Minimum argon flow for a clean heat shield: inferring the SiO condensation parameters

The silicon melt in a Czochralski puller emits SiO, which argon dilutes and carries to the exhaust. Below a threshold argon flow, SiO condenses on the hot heat shield. Here we infer the emission rate and the condensation pressure from two thresholds and one weighing, then predict the threshold at a third temperature.

Data

The readings were made for this exercise and rounded, so the results describe a model puller.

• Total pressure: P = 20 mbar
• Shield at T₁ = 1320 K: threshold q₁ = 89 mmol/s
• Shield at T₂ = 1400 K: threshold q₂ = 15 mmol/s
• SiO collected in the exhaust trap during t = 86400 s with a clean shield: m = 120 g

The standard uncertainties are 5% for each flow, 3 K for each temperature, 10% for m and 2% for P. These six errors are independent, and the one pressure error is shared by all runs. The time t and the molecular mass of SiO, 44.08 amu, are treated as error-free.

Model

Let s be the molar emission rate of SiO and q the molar argon flow. Our premises are:

1. The gas is an ideal, well-mixed blend of argon and SiO in a steady state.
2. The rate s is the same in all runs, independent of q and of the shield temperature.
3. While the shield is clean, all emitted SiO leaves with the exhaust and is caught in the trap.
4. A deposit forms when the SiO partial pressure p exceeds the condensation pressure p*(T) at the shield temperature T, and none forms otherwise.
5. The deposit has a constant molar sublimation enthalpy H, and its volume is neglected.

With a clean shield the exhaust carries s + q moles per second and has the composition of the chamber gas, so

p = Ps/(s + q).  (1)

This falls as q rises. For p* < P, the condition p ≤ p* is therefore equivalent to

q ≥ q_min = s(P − p*)/p*.  (2)

The Clausius–Clapeyron equation, d ln p*/dT = B/T² with B = H/R and R the gas constant, integrates to

p*(T) = p₀ exp[−B(1/T − 1/T₀)].  (3)

We choose the reference temperature by 1/T₀ = (1/T₁ + 1/T₂)/2, giving T₀ = 1359 K. The unknowns are s, p₀ and H.

Inversion

At each threshold (i = 1, 2), the partial pressure equals the condensation pressure:

pᵢ = p*(Tᵢ) = Ps/(s + qᵢ).  (4)

Any positive s gives a pair p₁, p₂ through which (3) can be drawn, so the two thresholds leave s undetermined. The weighing fixes it. With M the molar mass of SiO,

s = m/(Mt) = 0.0315 mmol/s.

Equation (4) then gives p₁ = 0.708 Pa and p₂ = 4.19 Pa. Writing L = ln(p₂/p₁) = 1.78, the difference and the sum of the logarithms of (3) at the two temperatures yield

H = RL/(1/T₁ − 1/T₂) = 342 kJ/mol,
p₀ = √(p₁p₂) = 1.72 Pa.

Since ln p* is linear in 1/T, at another temperature

ln p* = (1 − w) ln p₁ + w ln p₂, with w = (1/T₁ − 1/T)/(1/T₁ − 1/T₂).  (5)

For a shield at T = 1340 K we find w = 0.261, p* = 1.13 Pa and, from (2), q_min = 55.9 mmol/s.

How the errors carry through

Let δ denote a first-order change, with T₀ and the target temperature T held fixed. Differentiating (4) gives

δln pᵢ = δln P + fᵢ(δln s − δln qᵢ), with fᵢ = 1 − pᵢ/P,

where δln s = δln m. A temperature error δTᵢ assigns this pressure to the wrong temperature, which shifts the fitted ln p* at Tᵢ by −BδTᵢ/Tᵢ². The total shift there is

eᵢ = δln P + fᵢ δln s − gᵢ, with gᵢ = fᵢ δln qᵢ + BδTᵢ/Tᵢ².

The slope of the fitted line responds to the difference of the shifts, δH/H = (e₂ − e₁)/L, and its midpoint to their mean:

δH/H = [(f₂ − f₁) δln s + g₁ − g₂]/L,  (6)

δln p₀ = δln P + (f₁ + f₂) δln s/2 − (g₁ + g₂)/2.  (7)

For the prediction, (2) gives δln q_min = δln s + (δln P − δln p*)/f with f = 1 − p*/P, and (5) gives δln p* = (1 − w)e₁ + we₂. At the same gauge reading the pressure error cancels, leaving

δln q_min = κ δln s + [(1 − w)g₁ + wg₂]/f,  (8)

where κ = [(1 − w)p₁ + wp₂ − p*]/(P − p*) = 2.5 × 10⁻⁴.

Independent errors add in quadrature. Equations (6) to (8) give these relative uncertainties, listed in the order H, p₀, q_min:

• Trap mass: 0.0098%, 10.0%, 0.0025%
• Pressure: 0%, 2.0%, 0%
• Both flows: 4.0%, 3.5%, 3.9%
• Both temperatures: 5.3%, 4.7%, 5.5%
• Total: 6.6%, 11.8%, 6.7%

Result

The model parameters, with standard uncertainties, are

s = 0.0315 ± 0.0032 mmol/s,
p₀ = 1.72 ± 0.20 Pa,
H = 342 ± 23 kJ/mol.

The weighing is the largest source of error in p₀, yet it contributes less than a thousandth of the uncertainty of q_min: an overestimate of s raises the inferred p* nearly in proportion, and the two changes offset each other in (2). The temperatures are the largest source of error in both H and q_min.

At 1340 K and 20 mbar the threshold is 55.9 ± 3.8 mmol/s. A margin of two standard uncertainties in ln q_min puts the argon setting at 64 mmol/s.

The plot below shows q_min from (2) and (5) against the shield temperature at P = 20 mbar and s = 0.0315 mmol/s, together with the setting that includes this margin. In the model the shield stays clean above the threshold curve and collects a deposit below it. The curve passes through both readings by construction and falls almost exponentially, by a factor of 5.9 from 1320 K to 1400 K, so a hotter shield needs much less argon.

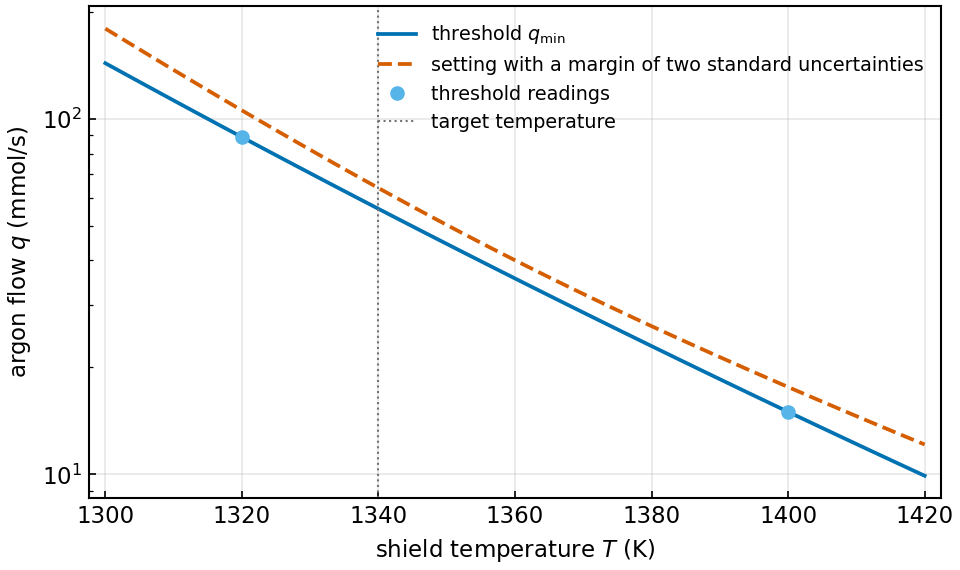

